\section{Channel strain from the angles subtended by embedded stressors}

\subsection{Model, conventions and result}

A Ge channel lies between two GeSn stressors in a body that extends without limit. The $x$ axis runs along the channel from one stressor to the other, $y$ is vertical, and $z$ is the direction in which the cross-section does not change. The channel has length $L$. Each stressor is a rectangle of width $W$ along $x$ and height $H$ along $y$. With the origin at the midpoint of the channel, the stressors occupy
\begin{equation}
 a<|x|<b,\qquad |y|<h,\qquad a=\frac{L}{2},\quad b=\frac{L}{2}+W,\quad h=\frac{H}{2}.
 \label{eq:geometry}
\end{equation}
The function $\chi(x,y)$ equals 1 in the stressors and 0 elsewhere.

The misfit $e$ is a linear strain. A stressor cut free from the body would expand by the fraction $e$ along each of $x$, $y$ and $z$, relative to unstrained Ge. A positive $e$ therefore describes a stressor that is too large for its place. The total strain $\varepsilon_{ij}$ is measured from unstrained Ge, tensile strain is positive, and the elastic strain is $\varepsilon_{ij}-e\chi\delta_{ij}$. In the channel $\chi=0$, so there the total strain is the elastic strain.

The premises are small strains, linear isotropic elasticity with the same constants in stressors and surroundings, coherent interfaces, and plane strain, $u_z=0$ with $u_x$ and $u_y$ independent of $z$. The shear modulus is $G$, Poisson's ratio is $\nu$, the first Lam\'e constant is $\lambda$, and the bulk modulus is $B=\lambda+2G/3$.

Let $\Omega_{\rm n}$ and $\Omega_{\rm f}$ be the angles, in radians, that the near and far vertical faces of one stressor subtend at the midpoint. The geometry gives
\begin{equation}
 \Omega_{\rm n}=2\arctan\frac{H}{L},\qquad
 \Omega_{\rm f}=2\arctan\frac{H}{L+2W}.
 \label{eq:angles}
\end{equation}
The strain along the channel at the midpoint is
\begin{equation}
 \varepsilon_{xx}(0,0)=-\frac{1+\nu}{\pi(1-\nu)}\,e\,
 (\Omega_{\rm n}-\Omega_{\rm f}).
 \label{eq:result}
\end{equation}
Since $\Omega_{\rm n}>\Omega_{\rm f}$, oversized stressors compress the channel along its length. The first derivation below solves the elastic problem in real space with a displacement potential. The second resolves the misfit into plane waves and solves a one-dimensional problem for each.

\subsection{First derivation: displacement potential}

\paragraph{Field equation.} Hooke's law applied to the elastic strain gives
\begin{equation}
 \sigma_{ij}=\lambda\,\varepsilon_{kk}\,\delta_{ij}+2G\,\varepsilon_{ij}
 -3B e\chi\,\delta_{ij},
 \label{eq:hooke}
\end{equation}
with summation over repeated indexes. Take a displacement that is a gradient, $u_i=\partial_i\phi(x,y)$. Then $\varepsilon_{ij}=\partial_i\partial_j\phi$ and $\varepsilon_{kk}=\nabla^2\phi$. The equilibrium condition $\partial_j\sigma_{ij}=0$ becomes
\begin{equation}
 \partial_i\left[(\lambda+2G)\nabla^2\phi-3B e\chi\right]=0 .
\end{equation}
It is satisfied if the bracket vanishes, that is, if
\begin{equation}
 \nabla^2\phi=\kappa e\chi,\qquad
 \kappa=\frac{3B}{\lambda+2G}.
 \label{eq:poisson}
\end{equation}
The relations $3B=2G(1+\nu)/(1-2\nu)$ and $\lambda+2G=2G(1-\nu)/(1-2\nu)$ turn the coefficient into
\begin{equation}
 \kappa=\frac{1+\nu}{1-\nu}.
 \label{eq:kappa}
\end{equation}
In the plane, $\nabla^2\ln r=2\pi\delta(x)\delta(y)$. A solution of Eq.~\eqref{eq:poisson} is therefore
\begin{equation}
 \phi(\mathbf r)=\frac{\kappa e}{2\pi}\int_S
 \ln|\mathbf r-\mathbf r'|\,dx'\,dy',
 \label{eq:potential}
\end{equation}
where $S$ is the area of both stressors.

\paragraph{Interfaces and uniqueness.} The density in Eq.~\eqref{eq:potential} is bounded, so $\nabla\phi$ is continuous and the interfaces remain coherent. Across a face with unit normal $\mathbf n$, the tangential derivatives of $\nabla\phi$ are continuous. The jump in $\partial_i\partial_j\phi$ from outside to inside is then $\kappa e\,n_in_j$, because its trace must equal the jump $\kappa e$ of $\nabla^2\phi$. The corresponding jump in traction is
\begin{equation}
 [\sigma_{ij}]n_j=\left[(\lambda+2G)\kappa-3B\right]e\,n_i=0 .
\end{equation}
Force balance thus holds on the faces as well as between them.

The strain derived from Eq.~\eqref{eq:potential} falls off as $1/r^2$ far from the stressors. Suppose that a second plane-strain solution also has strain that vanishes at infinity, and let $\mathbf w$ be the difference of the two displacements. The misfit cancels in the difference, so
\begin{equation}
 (\lambda+G)\nabla(\nabla\cdot\mathbf w)+G\nabla^2\mathbf w=0
\end{equation}
in the whole plane. The divergence of this equation gives $\nabla^2(\nabla\cdot\mathbf w)=0$. Its Laplacian then gives $\nabla^4\mathbf w=0$. Each strain component of $\mathbf w$ is a bounded biharmonic function in the whole plane, hence a constant by Liouville's theorem for such functions. It vanishes at infinity, so the constant is zero. The strain is unique.

\paragraph{Strain from one stressor.} Consider the right-hand stressor and a point $(x_0,y_0)$ in the channel. The point lies outside the stressor, so the derivatives may be taken under the integral. The logarithm depends on $x'-x_0$, and therefore $\partial_{x_0}^2\ln|\mathbf r_0-\mathbf r'|=\partial_{x'}^2\ln|\mathbf r_0-\mathbf r'|$. One integration over $x'$ leaves the two vertical faces:
\begin{equation}
 \varepsilon_{xx}^{\rm right}=\frac{\kappa e}{2\pi}
 \int_{-h}^{h}dy'\left[
 \frac{x'-x_0}{(x'-x_0)^2+(y'-y_0)^2}\right]_{x'=a}^{x'=b}.
 \label{eq:faces}
\end{equation}
Let $\theta$ be the angle between the $x$ axis and the line from the point to an element of a face at horizontal distance $d=x'-x_0>0$. Then $\tan\theta=(y'-y_0)/d$, and at fixed $d$
\begin{equation}
 d\theta=\frac{d\;dy'}{d^2+(y'-y_0)^2}.
\end{equation}
The integral over each face in Eq.~\eqref{eq:faces} is the angle that this face subtends. The upper limit $x'=b$ gives the far face with a plus sign, and the lower limit $x'=a$ gives the near face with a minus sign:
\begin{equation}
 \varepsilon_{xx}^{\rm right}=-\frac{\kappa e}{2\pi}
 \left(\Omega_{\rm n}^{\rm right}-\Omega_{\rm f}^{\rm right}\right).
 \label{eq:one}
\end{equation}

\paragraph{Both stressors.} Reflection in $x$ leaves $\varepsilon_{xx}$ unchanged, so the left-hand stressor obeys Eq.~\eqref{eq:one} with its own angles. The field equations are linear, and the two contributions add. At the midpoint the angles of the two stressors are equal. The sum is
\begin{equation}
 \varepsilon_{xx}(0,0)=-\frac{\kappa e}{\pi}
 (\Omega_{\rm n}-\Omega_{\rm f}),
\end{equation}
which with Eq.~\eqref{eq:kappa} is Eq.~\eqref{eq:result}.

\subsection{Second derivation: plane waves of misfit}

\paragraph{One wave.} Let the misfit be $e_k\cos(\mathbf k\cdot\mathbf r)$ with $\mathbf k=(q,p)\neq0$ in the $xy$ plane. Let $s$ be the coordinate along $\mathbf k$ and $t$ the in-plane coordinate normal to it. Seek a displacement that depends on $s$ alone and has the period of the wave. Balance of the $t$ force reads $G\,d^2u_t/ds^2=0$, and periodicity makes $u_t$ a constant. The total strain then has the single component $\varepsilon_{ss}=du_s/ds$. The elastic strains are $\varepsilon_{ss}-e_k\cos ks$ along $s$ and $-e_k\cos ks$ along both $t$ and $z$.

Balance of the $s$ force makes $\sigma_{ss}$ independent of $s$. Misfit and strain both average to zero over a period, so this constant stress is zero. Hooke's law, written with $G$ and $\nu$, gives
\begin{equation}
 \sigma_{ss}=\frac{2G}{1-2\nu}\left[(1-\nu)
 (\varepsilon_{ss}-e_k\cos ks)-2\nu e_k\cos ks\right]=0 ,
\end{equation}
and therefore
\begin{equation}
 \varepsilon_{ss}=\frac{1+\nu}{1-\nu}\,e_k\cos ks .
 \label{eq:layer}
\end{equation}
The unit vector along $\mathbf k$ has $x$ component $q/k$. The strain along the channel is the projection
\begin{equation}
 \varepsilon_{xx}=\frac{q^2}{q^2+p^2}\,\frac{1+\nu}{1-\nu}\,
 e_k\cos(\mathbf k\cdot\mathbf r).
 \label{eq:projection}
\end{equation}
A shift of the origin gives the same factor for sine waves.

\paragraph{Sum over waves.} Define the transform of $\chi$ as its integral with the weight $e^{-i(qx+py)}$, so that the inverse carries the factor $1/(4\pi^2)$. For the two rectangles it is real:
\begin{equation}
 \hat\chi(q,p)=\frac{2[\sin(bq)-\sin(aq)]}{q}\;
 \frac{2\sin(hp)}{p}.
 \label{eq:chihat}
\end{equation}
The factor $q^2/(q^2+p^2)$ is bounded and $\hat\chi$ is square-integrable, so the summed strain is square-integrable. It is the unique strain in that class: the difference of two solutions would have a transform supported at $\mathbf k=0$ alone, and a square-integrable function with such a transform is zero.

Equations \eqref{eq:projection} and \eqref{eq:chihat} give at the midpoint
\begin{equation}
 \varepsilon_{xx}(0,0)=\frac{1+\nu}{1-\nu}\,\frac{e}{\pi^2}
 \int_{-\infty}^{\infty}dq\;q\,[\sin(bq)-\sin(aq)]\,J(q),
 \label{eq:double}
\end{equation}
\begin{equation}
 J(q)=\int_{-\infty}^{\infty}\frac{\sin(hp)}{p\,(p^2+q^2)}\,dp .
\end{equation}
The inner integral converges absolutely for $q\neq0$. The outer one is the limit of a symmetric range of $q$. No face passes through the midpoint, so the strain is continuous there, and the convergent Fourier integral yields its value.

\paragraph{Inner integral.} Differentiation with respect to $h$ gives
\begin{equation}
 \frac{\partial J}{\partial h}=\int_{-\infty}^{\infty}
 \frac{\cos(hp)}{p^2+q^2}\,dp=\frac{\pi}{|q|}\,e^{-h|q|}.
\end{equation}
Since $J=0$ at $h=0$, integration from 0 to $h$ yields
\begin{equation}
 J(q)=\frac{\pi}{q^2}\left(1-e^{-h|q|}\right).
 \label{eq:inner}
\end{equation}

\paragraph{Outer integral.} Insertion of Eq.~\eqref{eq:inner} into Eq.~\eqref{eq:double} leaves
\begin{equation}
 \varepsilon_{xx}(0,0)=\frac{1+\nu}{1-\nu}\,\frac{e}{\pi}
 \int_{-\infty}^{\infty}\frac{\sin(bq)-\sin(aq)}{q}
 \left(1-e^{-h|q|}\right)dq .
\end{equation}
The term with 1 vanishes, because the Dirichlet integral of $\sin(cq)/q$ over all $q$ equals $\pi$ for every $c>0$. For the other term, define
\begin{equation}
 I(c)=\int_{-\infty}^{\infty}\frac{\sin(cq)}{q}\,e^{-h|q|}\,dq .
\end{equation}
Its derivative is
\begin{equation}
 \frac{dI}{dc}=\int_{-\infty}^{\infty}\cos(cq)\,e^{-h|q|}\,dq
 =\frac{2h}{h^2+c^2},
\end{equation}
and $I(0)=0$, so $I(c)=2\arctan(c/h)$. The strain becomes
\begin{equation}
 \varepsilon_{xx}(0,0)=-\frac{1+\nu}{1-\nu}\,\frac{2e}{\pi}
 \left[\arctan\frac{b}{h}-\arctan\frac{a}{h}\right].
\end{equation}
For positive $c$, $\arctan(c/h)=\pi/2-\arctan(h/c)$. The bracket is therefore $\arctan(h/a)-\arctan(h/b)=(\Omega_{\rm n}-\Omega_{\rm f})/2$, and Eq.~\eqref{eq:result} follows again.

\subsection{Stress, best height and a numerical case}

\paragraph{Stress.} Outside the stressors $\nabla^2\phi=0$, so $\varepsilon_{yy}=-\varepsilon_{xx}$. Reflection in $x$ reverses $\varepsilon_{xy}$, which therefore vanishes at the midpoint. With zero trace, Eq.~\eqref{eq:hooke} gives
\begin{equation}
 \sigma_{xx}=2G\varepsilon_{xx},\qquad
 \sigma_{yy}=-\sigma_{xx},\qquad \sigma_{zz}=0 .
 \label{eq:stress}
\end{equation}

\paragraph{Best height.} Write $L'=L+2W$. At fixed $L$ and $W$,
\begin{equation}
 \frac{d(\Omega_{\rm n}-\Omega_{\rm f})}{dH}
 =\frac{2(L'-L)(LL'-H^2)}{(L^2+H^2)(L'^2+H^2)} .
\end{equation}
The derivative changes from positive to negative at
\begin{equation}
 H_{\rm m}=\sqrt{L(L+2W)},
\end{equation}
where the strain has its greatest magnitude. There $\tan[(\Omega_{\rm n}-\Omega_{\rm f})/2]=(L'-L)/(2\sqrt{LL'})$, which is equivalent to
\begin{equation}
 \Omega_{\rm n}-\Omega_{\rm f}=2\arcsin\frac{W}{L+W}.
 \label{eq:maximum}
\end{equation}
The replacement of $H$ by $H_{\rm m}^2/H$ exchanges $H/L$ with $L'/H$ and $H/L'$ with $L/H$. The identity $\arctan(1/v)=\pi/2-\arctan v$ for $v>0$ then shows that the two heights give the same strain.

This exchange of $H$ with $H_{\rm m}^2/H$ makes each curve of $\Omega_{\rm n}-\Omega_{\rm f}$, to which the strain is proportional, symmetric about its maximum on a logarithmic axis of $H$. The channel length is fixed at $L=20$~nm, the stressor widths are $W=15$, 30 and 60~nm, and the vertical line marks $H_{\rm m}=40$~nm for the middle width. Wider stressors give a higher maximum, which lies at a greater height.

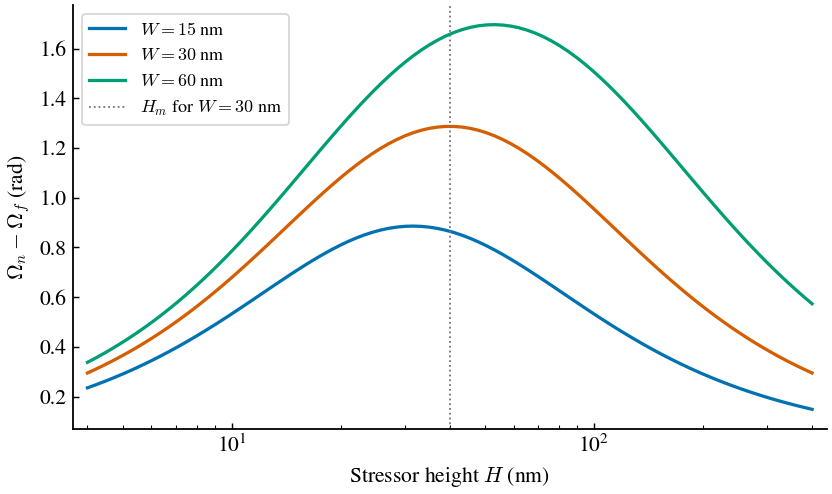

\paragraph{Numerical case.} The isotropic constants are set equal to the Voigt averages of the cubic constants of Ge:
\begin{equation}
 B=\frac{C_{11}+2C_{12}}{3},\qquad
 G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
 \nu=\frac{3B-2G}{2(3B+G)} .
\end{equation}
The compiled values $C_{11}=129$~GPa, $C_{12}=48$~GPa and $C_{44}=67$~GPa (Råsander 2015) give $G=56.4$~GPa and $\nu=0.199$. The misfit of the GeSn stressors is an assumed parameter, $e=1$~\%, and the stressors are assigned the constants of Ge. The strains and stresses that follow belong to this model.

For $L=20$~nm, $W=30$~nm and $H=30$~nm, the near face subtends 113 degrees and the far face 41.1 degrees. Equation~\eqref{eq:result} gives a compressive strain of magnitude 0.595~\%, and Eq.~\eqref{eq:stress} a compressive stress of magnitude 0.671~GPa. The best height is $H_{\rm m}=40$~nm. The following values for the same $L$ and $W$ show the maximum and a pair of heights with equal strain.

\begin{center}
\begin{tabular}{ccc}
\hline
$H$ (nm) & $-\varepsilon_{xx}$ (\%) & $-\sigma_{xx}$ (GPa)\\
\hline
20 & 0.515 & 0.581\\
30 & 0.595 & 0.671\\
40 & 0.614 & 0.692\\
80 & 0.515 & 0.581\\
\hline
\end{tabular}
\end{center}

\subsection{What each route assumes}

\paragraph{Premises of both routes.} Both derivations use small strains, linear isotropic elasticity, equal constants throughout the body, coherent interfaces, an unbounded body without free surfaces, and plane strain. Both take the misfit to be uniform in each stressor and equal along the three axes.

The last premise fixes the factor $1+\nu$. If the misfit acted along $x$ and $y$ but not along $z$, the elastic strain along $z$ in the wave problem would be zero. The condition $\sigma_{ss}=0$ would then read $(1-\nu)(\varepsilon_{ss}-e_k\cos ks)-\nu e_k\cos ks=0$. The factor $(1+\nu)/(1-\nu)$ would become $1/(1-\nu)$. If instead a small fractional volume change $\Delta$ is specified for equal expansion along the three axes, then $e$ is one third of $\Delta$ to first order.

\paragraph{Premises of the potential route.} This route selects the solution by requiring the strain to vanish at infinity. It writes the displacement as a gradient, and the uniqueness argument shows that no solution in the stated class is lost. It needs an observation point outside the stressors, so that the logarithm may be differentiated under the integral. It does not need the midpoint: Eq.~\eqref{eq:one}, added for the two stressors with their own angles, holds at every point of the channel between the facing vertical faces. Mirror symmetry enters at the end, where it makes the two contributions equal.

\paragraph{Premises of the plane-wave route.} This route selects the solution by requiring the strain to be square-integrable. It uses translation invariance of the elastic constants, which lets each wave be solved by itself. Coherency is contained in the use of one displacement field for the whole body, and force balance on the faces is contained in the balance of every wave. The route needs continuity of the strain at the observation point, so that the Fourier integral returns the local value. Mirror symmetry in $x$ and in $y$ enters at the start, where it makes the transform in Eq.~\eqref{eq:chihat} real.